\textbf{Lecturer:} An armchair graphene ribbon with 41 dimer lines serves as a local wire. Both edge bonds are contracted, which opens a gap. Take five changes, one at a time:
\begin{enumerate}
\item One of the two edges gets its unaltered bond back.
\item The ribbon is narrowed to 20 dimer lines.
\item The edge hopping is weakened by the same fraction by which it was strengthened.
\item The altered bonds sit on lines 3 and 39 instead of on the edges.
\item The wire is cooled from 300 K to 150 K.
\end{enumerate}
What happens to the gap and to the resistance, in sign and in size?

\textbf{Student:} Two altered lines out of 41, and the wave spreads over the whole width. Why should there be a gap to speak of?

\textbf{Lecturer:} The weight of the wave on those two lines decides. First the model. Each atom carries one $\pi$ orbital and one electron, and orbitals overlap with nearest neighbours through the matrix element $-t$, with $t>0$. The lines $m=1,\dots,N$ are counted across the ribbon, and the dimer bonds lie parallel to its axis. The dimer on line $m$ has hopping $-t(1+\delta_m)$. Contraction at the edges means $\delta_1=\delta_N=\delta>0$, all other $\delta_m$ being zero.

Let $a$ be the period along the axis, $k$ the wave number and $\varphi=ka/2$, so that $-\pi/2\le\varphi\le\pi/2$. Apart from an overall phase, the block of the Hamiltonian that links the two sublattices is
\begin{equation}
h(\varphi)=-t\left(K+e^{i\varphi}D\right),\qquad D_{mm}=1+\delta_m ,
\label{eq:h}
\end{equation}
where $D$ is diagonal and $K$ has ones between adjacent lines and zeros elsewhere. The energies are plus and minus the singular values of $h$, and the Fermi level is at $E=0$.

\textbf{Student:} And without contraction the ribbon is metallic?

\textbf{Lecturer:} For $N=3p+2$, yes. At $k=0$ and $\delta_m=0$ the matrix $K+D$ has the eigenvalues $1+2\cos[r\pi/(N+1)]$ with $r=1,\dots,N$. Since $N+1=3(p+1)$, the one with $r=2(p+1)$ vanishes. Its normalised eigenvector $u$ has the weights
\begin{equation}
u_m^2=\frac{2}{3(p+1)}\sin^2\frac{2\pi m}{3}
=\left\{\begin{array}{ll}
0, & m \mbox{ a multiple of } 3,\\[2pt]
\displaystyle\frac{1}{2(p+1)}, & \mbox{otherwise.}
\end{array}\right.
\label{eq:w}
\end{equation}
There are two states at zero energy, $u$ on one sublattice and $u$ on the other. The altered bonds couple them by $-t\sum_m\delta_m u_m^2$. First-order degenerate perturbation theory splits them symmetrically about zero, which gives
\begin{equation}
E_g=2t\left|\sum_m\delta_m u_m^2\right| .
\label{eq:gen}
\end{equation}
Neither $m=1$ nor $m=3p+2$ is a multiple of 3, so the two edges together contribute
\begin{equation}
E_g=\frac{2|\delta|\,t}{p+1}.
\label{eq:gap}
\end{equation}

\textbf{Student:} That is the splitting at $k=0$. Could the bands come closer at another $k$?

\textbf{Lecturer:} Project (\ref{eq:h}) onto $u$, with $\varepsilon=\delta/(p+1)$. Because $Ku=-u$,
\begin{equation}
E^2=t^2\left|-1+e^{i\varphi}(1+\varepsilon)\right|^2
=t^2\left[\varepsilon^2+2(1+\varepsilon)(1-\cos\varphi)\right].
\label{eq:disp}
\end{equation}
For small $\delta$ this is smallest at $\varphi=0$. It grows steadily with $|\varphi|$, so each energy in either band belongs to one right-moving state per spin.

\textbf{Student:} Then let me predict. Restoring one edge removes one of two equal weights, so the gap halves.

\textbf{Lecturer:} Yes. And the narrower ribbon?

\textbf{Student:} 20 lines also have the form $3p+2$, and $p+1$ falls from 14 to 7. The wave has half as many lines to spread over, so each edge carries twice the weight and the gap doubles. For the third change I would have expected the gap to close, since a stronger bond opened it.

\textbf{Lecturer:} The sign of $\delta$ fixes the order of the two states. The combination with equal signs on the two sublattices has energy $-t\varepsilon$. It lies below zero for $\delta>0$ and above zero for $\delta<0$. The distance between the two levels depends on $|\delta|$, so to first order the gap stays as it was.

\textbf{Student:} For the fourth change, both new lines are multiples of 3. The weight there is zero, so the first-order gap vanishes. Does second order bring it back?

\textbf{Lecturer:} No. Since $u$ vanishes on those lines, the altered bonds give zero when they act on it. The vector $u$ remains a zero-energy solution for any strength of the alteration, and the ribbon stays metallic.

\textbf{Student:} Cooling leaves $t$ and $\delta$ alone in this model, so the gap stays. What does the resistance do?

\textbf{Lecturer:} Take a ballistic wire with perfectly transmitting contacts and chemical potential $E=0$. Keep the two bands that border the gap, and extend their outer ends to infinity in the thermal integral. With the Fermi function $f$, the Landauer formula gives
\begin{equation}
G=\frac{2e^2}{h_{\mathrm P}}\int_{|E|>E_g/2}\left(-\frac{df}{dE}\right)dE
=\frac{2e^2}{h_{\mathrm P}}\;\frac{2}{1+e^{E_g/(2k_BT)}} ,
\end{equation}
where $h_{\mathrm P}$ is Planck's constant. The resistance is therefore
\begin{equation}
R=\frac{R_0}{2}\left[1+e^{E_g/(2k_BT)}\right],\qquad R_0=\frac{h_{\mathrm P}}{2e^2}.
\label{eq:R}
\end{equation}
It rises with the gap and falls with temperature, and it depends on them through the ratio $E_g/T$.

\textbf{Student:} So halving the temperature does to the resistance what doubling the gap does. Changes 2 and 5 should end at the same value.

\textbf{Lecturer:} They should. Now the numbers. I assume $t=$ 2.7 eV and $\delta=$ 0.1, so the results are those of the model. Equation (\ref{eq:gap}) gives a starting gap of 38.6 meV, and $R_0$ is 1.29 × 10⁴ $\Omega$. The second column below follows from (\ref{eq:gen}). The third comes from numerical diagonalisation of $K+D$ at $k=0$, and the last uses the first-order gap in (\ref{eq:R}).

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $E_g$, first order (meV) & $E_g$, diagonalised (meV) & $R/R_0$\\
\hline
Starting wire & 38.6 & 36.8 & 1.55\\
1. One edge restored & 19.3 & 18.4 & 1.23\\
2. Narrower ribbon & 77.1 & 73.8 & 2.72\\
3. Sign of $\delta$ reversed & 38.6 & 40.4 & 1.55\\
4. Bonds moved inward & 0 & 0 & 1\\
5. Cooled wire & 38.6 & 36.8 & 2.72\\
\hline
\end{tabular}
\end{center}

\textbf{Student:} Changes 2 and 5 do agree in the last column. But look at the third row of changes. You said the gap stays, and the diagonalised gap is larger after the reversal.

\textbf{Lecturer:} That difference is of second order, and we can predict it. Let $\lambda$ be the eigenvalue of $K+D$ that starts from zero. The trial vector $v_m=\sin(m\theta+\alpha)$ with $\lambda=1+2\cos\theta$ satisfies every inner row. The first row then requires $v_0=\delta v_1$, and the last row is its mirror image:
\begin{equation}
\sin\alpha=\delta\sin(\theta+\alpha),\qquad 3(p+1)\theta+2\alpha=2(p+1)\pi .
\label{eq:phase}
\end{equation}
Write $\theta=2\pi/3+x$. To second order in $\delta$,
\begin{equation}
\alpha=\frac{\sqrt3}{2}\delta-\frac{\delta x}{2}-\frac{\sqrt3}{4}\delta^2,\qquad
x=-\frac{2\alpha}{3(p+1)},\qquad
\lambda=-\sqrt3\,x+\frac{x^2}{2}.
\end{equation}
In the term $\delta x$ and in $x^2$ the first-order value $x=-\delta/[\sqrt3(p+1)]$ suffices. Collecting terms,
\begin{equation}
\lambda=\frac{\delta}{p+1}-\frac{p\,\delta^2}{2(p+1)^2}.
\label{eq:second}
\end{equation}

\textbf{Student:} The quadratic term keeps its sign when $\delta$ changes sign. It works against a positive $\delta$ and with a negative one.

\textbf{Lecturer:} Right. Since $E_g=2t|\lambda|$, reversing the sign raises the gap by
\begin{equation}
\Delta E_g=\frac{2p\,\delta^2 t}{(p+1)^2}.
\end{equation}
This is 3.58 meV here, and diagonalisation gives 3.57 meV.

Change 3, the reversal of the sign of $\delta$, is plotted here as the gap against $|\delta|$, with $N=$ 41 and $t=$ 2.7 eV held fixed. The first-order line serves both signs, while the diagonalised gap lies above it for weakened edge bonds and below it for contracted ones. The two diagonalised curves move apart as $|\delta|$ grows.

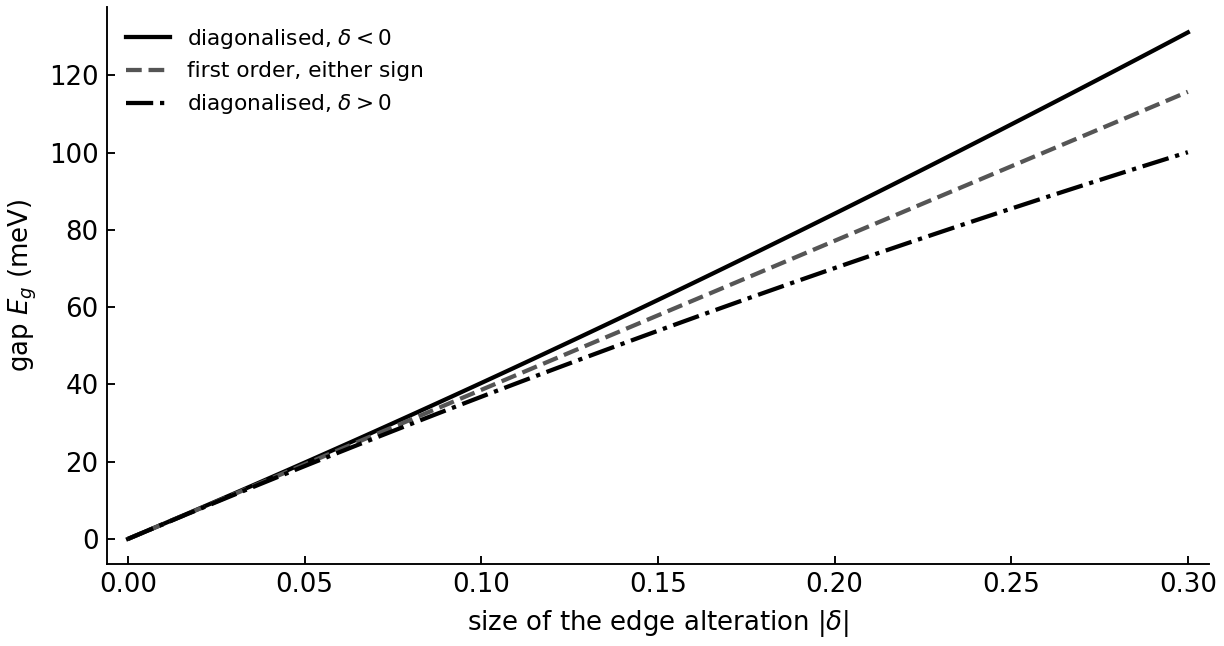

\textbf{Student:} One more objection. A gap in perturbation theory is not a proof. Could some other width stay metallic with contracted edges?

\textbf{Lecturer:} Suppose there is a state at zero energy, so that $Kv=-e^{i\varphi}Dv$ for some $v\neq0$. Multiply from the left by $v^\dagger$. Both $v^\dagger Kv$ and $v^\dagger Dv$ are real, and the second is positive for $\delta>-1$. Hence $e^{i\varphi}$ is real, and in our range of $\varphi$ that means $k=0$. A metallic ribbon thus needs $\det(K+D)=0$ at $k=0$.

Let $d_n$ be this determinant for $n$ lines without contraction. Expansion along the last row gives $d_n=d_{n-1}-d_{n-2}$ with $d_0=d_1=1$. The sequence begins $1,1,0,-1,-1,0$ and repeats. With both edges altered, and $N\ge2$,
\begin{equation}
\det(K+D)=d_N+2\delta d_{N-1}+\delta^2d_{N-2}
=(-1)^p\left\{\begin{array}{ll}
1-\delta^2, & N=3p,\\
1+2\delta, & N=3p+1,\\
\delta(2+\delta), & N=3p+2.
\end{array}\right.
\end{equation}
For $0<|\delta|<1/2$ none of the three vanishes.

\textbf{Student:} So within this model every armchair ribbon with $N\ge2$ has a gap once both edge bonds are altered by the same such $\delta$. Change 4 escapes because there the edges are left alone and the altered bonds sit on the nodes of $u$.

\textbf{Lecturer:} Yes. The response follows from where the bonds are altered: for $N=3p+2$ the gap is, to first order in the alterations $\delta_m$, $2t$ times the magnitude of their sum, each weighted by $u_m^2$.